"If a wave function has a definite energy, it still has one after you reverse the particle's charge. Only the value changes."

Test this on a solution of the Dirac equation, the relativistic wave equation, for a particle of charge +1 near a point nucleus with $Z=80$. It is the mathematical mirror image of the lowest electron state in Hg$^{79+}$, with negative total energy, and not a positron held by the nucleus. The curves show what each part of the energy contributes at distance $r$, in thousands of hartree ($E_h$).

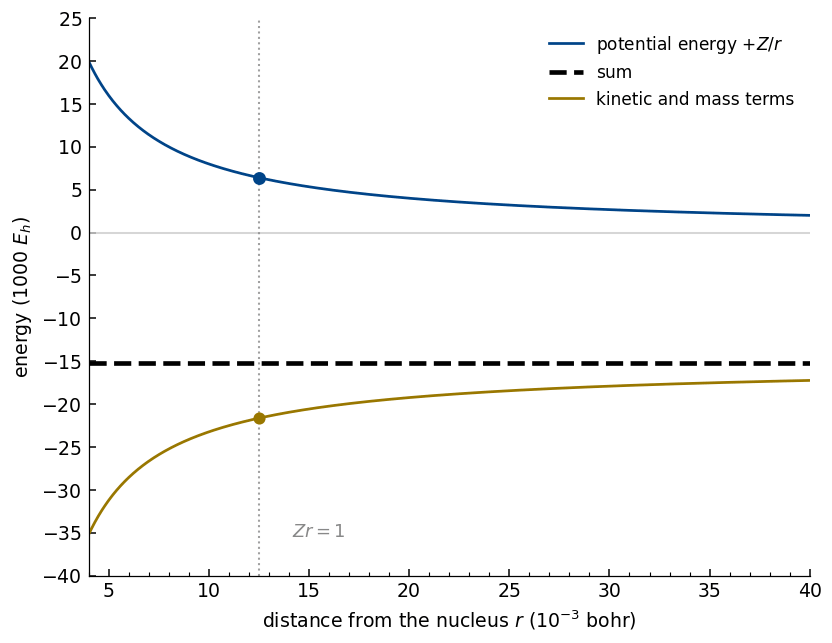

The dashed sum is flat: the olive curve climbs exactly as fast as the blue one falls. That is what a definite energy requires.

Now make the charge −1 but keep the wave function. The olive curve stays, while the blue one flips to below zero. At the right edge the new sum is about $-17-2=-19$. Work out the same sum from the two dots on the dotted line. It comes out about 9 units lower, so the new sum isn't flat, and the claim fails.

There is a shortcut for any other distance: the new sum lies below the dashed line by twice the height of the blue curve. Only a potential energy that was the same everywhere would have left a definite energy.